# A recessed electrode that cancels the standing wave

**Student:** My reactor for microcrystalline silicon has a narrow gap and a VHF supply. I am told that a shallow recess in one electrode makes the plasma voltage radially uniform. The electrode is metal, so it is an equipotential already. What is there to repair?

**Lecturer:** "Equipotential" presumes that a potential exists. Here a changing magnetic flux threads the gap, so the line integral of $E$ from one electrode to the other can depend on radius. Let us fix the premises.

- The reactor is axisymmetric with radius $R$. The lower electrode is the plane $z=0$. The plasma gap fills $0<z<d$. Above it lies a vacuum recess of depth $h(r)$, so the upper electrode is at $z=g(r)=d+h(r)$. Both electrodes are perfect conductors.
- A dielectric plate at $z=d$ separates plasma from recess. Its thickness is set to zero, as are those of substrate and film.
- Fields vary as $e^{i\omega t}$, with components $E_r$, $E_z$ and $H_\phi$. All materials are nonmagnetic.
- The plasma column has a relative permittivity $\varepsilon(z)$, possibly complex, which is the same at every radius.
- The profile varies slowly and the magnetic field penetrates the plasma fully. Together these mean that $H_\phi$ depends on $r$ but not on $z$.

The plasma voltage is $V_p(r)=\int_0^d E_z\,dz$. We want it independent of $r$.

**Student:** The same column at every radius? That assumes the uniformity you want to prove.

**Lecturer:** It is a condition of self-consistency. Suppose the local voltage sets the state of the column. Then a uniform voltage gives identical columns, and we must show that identical columns permit a uniform voltage.

## Current first

**Lecturer:** The axial component of the Ampère–Maxwell law is

$$\frac1r\frac{d(rH_\phi)}{dr}=C(r),\qquad C=i\omega\varepsilon_0\,\varepsilon(z)E_z ,$$

where $C$ is the total axial current density, conduction plus displacement. The left side does not depend on $z$, so neither does $C$. The same $C$ therefore crosses the plasma and the recess, and

$$V_p=\int_0^d\frac{C\,dz}{i\omega\varepsilon_0\varepsilon(z)}=\frac{C\,\ell}{i\omega\varepsilon_0},\qquad \ell=\int_0^d\frac{dz}{\varepsilon(z)} .$$

The length $\ell$ is the vacuum thickness with the same impedance as the plasma. Take it finite and nonzero. Then $V_p$ is uniform exactly when $C$ is uniform.

In the recess $\varepsilon=1$, so a uniform $C$ means a uniform vacuum field $E_0=C/(i\omega\varepsilon_0)$. With no line current on the axis, integrating the Ampère–Maxwell law from $r=0$ gives

$$H_\phi=\frac{Cr}{2}=\frac{i\omega\varepsilon_0E_0\,r}{2}.$$

## Then the flux

**Student:** Now you need Faraday's law, but the upper electrode is sloped. You can't set $E_r=0$ there.

**Lecturer:** Correct, and the slope has to be kept. The azimuthal component of Faraday's law is

$$\frac{\partial E_r}{\partial z}-\frac{\partial E_z}{\partial r}=-i\omega\mu_0H_\phi .$$

Integrate from $z=0$ to $z=g(r)$:

$$E_r(r,g)-E_r(r,0)-\int_0^g\frac{\partial E_z}{\partial r}\,dz=-i\omega\mu_0\,g\,H_\phi .$$

The tangential field vanishes on both conductors. Below, $E_r(r,0)=0$. Above, the tangent points along $(1,g')$, so $E_r(r,g)=-g'E_z(r,g)$. Now define the total voltage $U(r)=\int_0^gE_z\,dz$. Leibniz's rule gives

$$\frac{dU}{dr}=\int_0^g\frac{\partial E_z}{\partial r}\,dz+g'E_z(r,g).$$

The slope terms combine into $-dU/dr$, which leaves

$$\frac{dU}{dr}=i\omega\mu_0\,g\,H_\phi .$$

So $U$ changes with radius because flux passes through the whole height $g$, plasma included.

**Student:** Then the voltage varies, and you have lost.

**Lecturer:** The total voltage varies. The plasma receives a part of it:

$$U=V_p+E_0h(r).$$

We let the recess take up the whole variation. With $V_p$ and $E_0$ constant, $dU/dr=E_0h'$. Insert this and $H_\phi$ into the flux equation:

$$E_0h'=i\omega\mu_0\,(h+d)\,\frac{i\omega\varepsilon_0E_0r}{2}=-\frac{k_0^2r}{2}(h+d)E_0,\qquad k_0=\frac{\omega}{c},$$

since $\varepsilon_0\mu_0=1/c^2$. Divide by $E_0(h+d)$ and use that $d$ is constant:

$$\frac{d}{dr}\ln(h+d)=-\frac{k_0^2r}{2}.$$

Integration from the axis, where $h(0)=h_0$, gives

$$\boxed{\,h(r)+d=(h_0+d)\,e^{-k_0^2r^2/4}\,}$$

## Objections

**Student:** The plasma shortens the wavelength. Why does the vacuum wavenumber $k_0$ appear?

**Lecturer:** Look at a plain gap, $h=0$, to see where the shortening comes from. There $U=V_p=C\ell/(i\omega\varepsilon_0)$, and the flux equation becomes $\ell\,C'=-k_0^2d\,H_\phi$. Multiply by $r$, differentiate and use $(rH_\phi)'=rC$:

$$\frac1r\frac{d}{dr}\left(r\frac{dC}{dr}\right)+k_0^2\frac d\ell\,C=0,\qquad C=C(0)\,J_0\!\left(k_0r\sqrt{d/\ell}\right).$$

The plasma enters through $\ell$, which multiplies $C'$. In the shaped reactor $C'=0$, so $\ell$ drops out. The gap $d$ stays because flux threads it.

**Student:** You have shown that a uniform solution fits this profile. Why should the reactor choose it?

**Lecturer:** Because no other solution is regular on the axis, provided $h+\ell\neq0$ for $0\le r\le R$. For the given profile and any $C(r)$, the two laws read

$$\frac{d}{dr}\bigl[(h+\ell)C\bigr]=-k_0^2\,g\,H_\phi,\qquad rH_\phi=\int_0^r r'C(r')\,dr'.$$

Take two regular solutions with the same $C(0)$. By linearity their difference obeys the same equations and starts from zero. Let $M(r)$ be the largest magnitude of that difference in $C$ between the axis and $r$. The second equation gives $|H_\phi|\le rM/2$. Since $g\le g(0)$, the first then gives

$$M(r)\le\frac{k_0^2\,g(0)\,r^2}{4\min|h+\ell|}\,M(r).$$

For small enough $r$ the factor before $M$ on the right is below one, so $M=0$ there. Beyond that radius the equations are linear with continuous coefficients, and a solution that is zero at one radius stays zero. The uniform solution is therefore the only regular one with that amplitude. The supply at the rim sets the amplitude.

**Student:** Could the plate be metal? It would be sturdier.

**Lecturer:** Integrate Faraday's law from $0$ to a height $z$ inside the reactor. With $C$ uniform, $E_z$ has no radial derivative, so

$$E_r(r,z)=-i\omega\mu_0\,zH_\phi=\frac{k_0^2\,z\,r}{2}\,E_0 .$$

At $z=d$ this is nonzero away from the axis. A metal plate would force it to zero and destroy the solution. A dielectric plate lets it stand.

**Student:** And if my dielectric plate has a thickness $t$?

**Lecturer:** Keep $H_\phi$ independent of $z$ in the plate too. A plate of constant thickness and permittivity adds a constant voltage to $U$, so $dU/dr$ is still $E_0h'$. The flux height becomes $h+t+d$. Replace $d$ by $d+t$ in the boxed formula.

**Student:** That radial field drives a radial current, and a radial current makes $H_\phi$ depend on $z$. You assumed it doesn't.

**Lecturer:** We can compute the first correction. The radial Ampère–Maxwell law is $-\partial H_\phi/\partial z=i\omega\varepsilon_0\varepsilon E_r$. Insert the field just found:

$$\frac{\partial H_\phi}{\partial z}=-k_0^2\,\varepsilon(z)\,z\,H_\phi .$$

For an estimate, model the column as a bulk of cold, collisionless electrons of density $n$ between two electron-free sheaths, each of thickness $s/2$. The ions are immobile. In the sheaths $\varepsilon=1$, and in the bulk

$$\varepsilon_p=1-\frac{\omega_p^2}{\omega^2},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m_e},\qquad \ell=s+\frac{d-s}{\varepsilon_p}.$$

The integral of $z$ over the bulk is $d(d-s)/2$. To first order, the relative variation of $H_\phi$ over the height is therefore at most

$$\eta=\frac{\omega_p^2\,d(d-s)}{2c^2}+\frac{k_0^2(h_0+d)^2}{2}$$

for $\omega<\omega_p$. The first term measures magnetic penetration of the plasma. The second measures how thin the reactor is compared with the vacuum wavelength. The premises require $\eta\ll1$.

## Numbers for the silicon reactor

**Student:** Then give me a recess I can machine.

**Lecturer:** Take a model reactor with frequency 80 MHz, gap $d=$ 10 mm and radius $R=$ 0.5 m. The depth cannot be negative at the rim. The shallowest recess has $h(R)=0$, so

$$h_0=d\left(e^{k_0^2R^2/4}-1\right).$$

Here $k_0=$ 1.68 m⁻¹ and $k_0^2R^2/4=$ 0.176, which gives $h_0=$ 1.92 mm. The profile is:

| Radius | Recess depth (mm) |
|---|---|
| $0$ | 1.92 |
| $R/4$ | 1.79 |
| $R/2$ | 1.41 |
| $3R/4$ | 0.80 |
| $R$ | 0 |

**Student:** That is shallow. What does it buy me?

**Lecturer:** Compare it with the plain gap, using the column model with an assumed total sheath thickness $s=$ 4 mm and an assumed electron density $n=$ 10¹⁶ m⁻³. These give $\ell=$ 3.95 mm. Holding the column the same at every radius, the plain gap has

$$\frac{V_p(R)}{V_p(0)}=J_0\!\left(k_0R\sqrt{d/\ell}\right),$$

which equals 0.602. With the recess the ratio is 1. The total voltage then carries the variation: $U(0)/U(R)=1+h_0/\ell=$ 1.49. Since $\ell>0$ here, $h+\ell$ has no zero and the uniqueness proof applies.

With the recess, the total voltage falls toward the rim until it meets the plasma voltage, which stays level; in the plain gap the plasma voltage itself sags. The curves show these voltages against radius, each divided by the plasma voltage on the axis of the same reactor. Held fixed are the frequency of 80 MHz, $d=$ 10 mm, $R=$ 0.5 m, $s=$ 4 mm and $n=$ 10¹⁶ m⁻³.

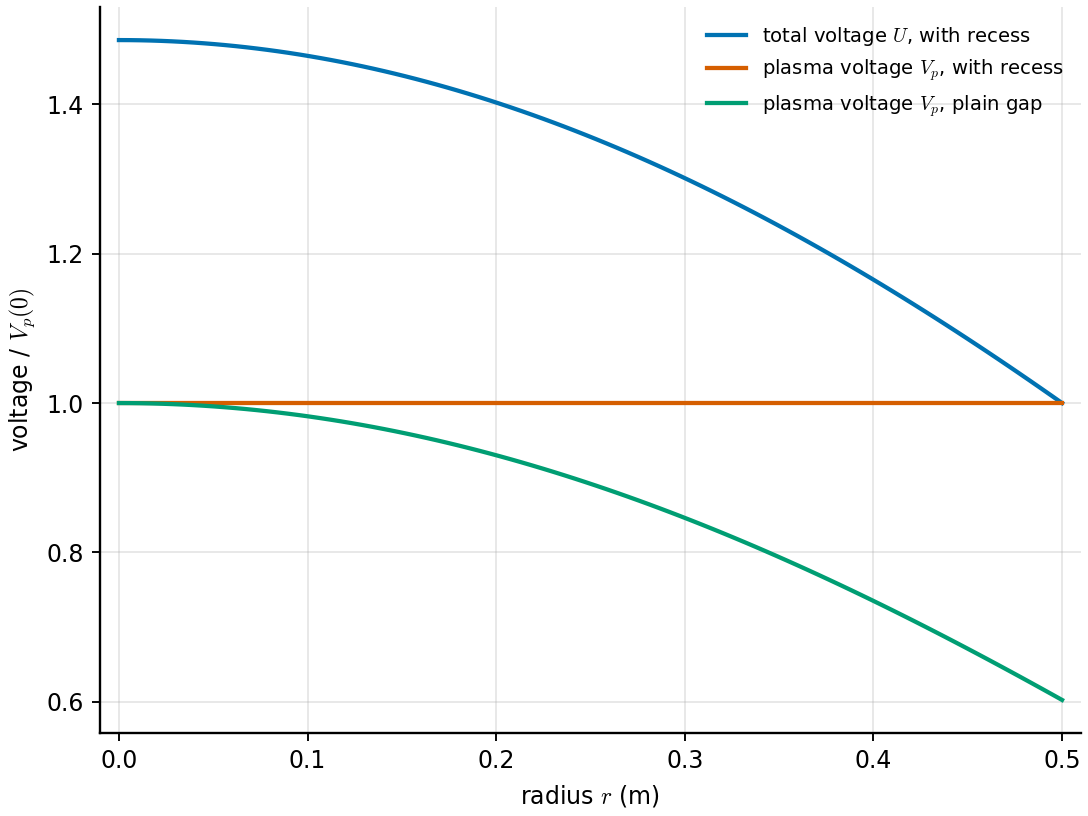

**Student:** And your premises?

**Lecturer:** The slope has magnitude $k_0^2r(h+d)/2$. It grows with radius as long as $k_0r<\sqrt2$, which holds up to this rim, so its largest value is $k_0^2Rd/2=$ 0.00703. The two terms of $\eta$ are 0.0106 for the plasma and 2.00 × 10⁻⁴ for the reactor height. Their sum is below 2 percent, so in this model $H_\phi$ is nearly independent of $z$. The assumed $s$ and $n$ enter this check and the comparison with the plain gap. The recess itself follows from frequency, gap and radius.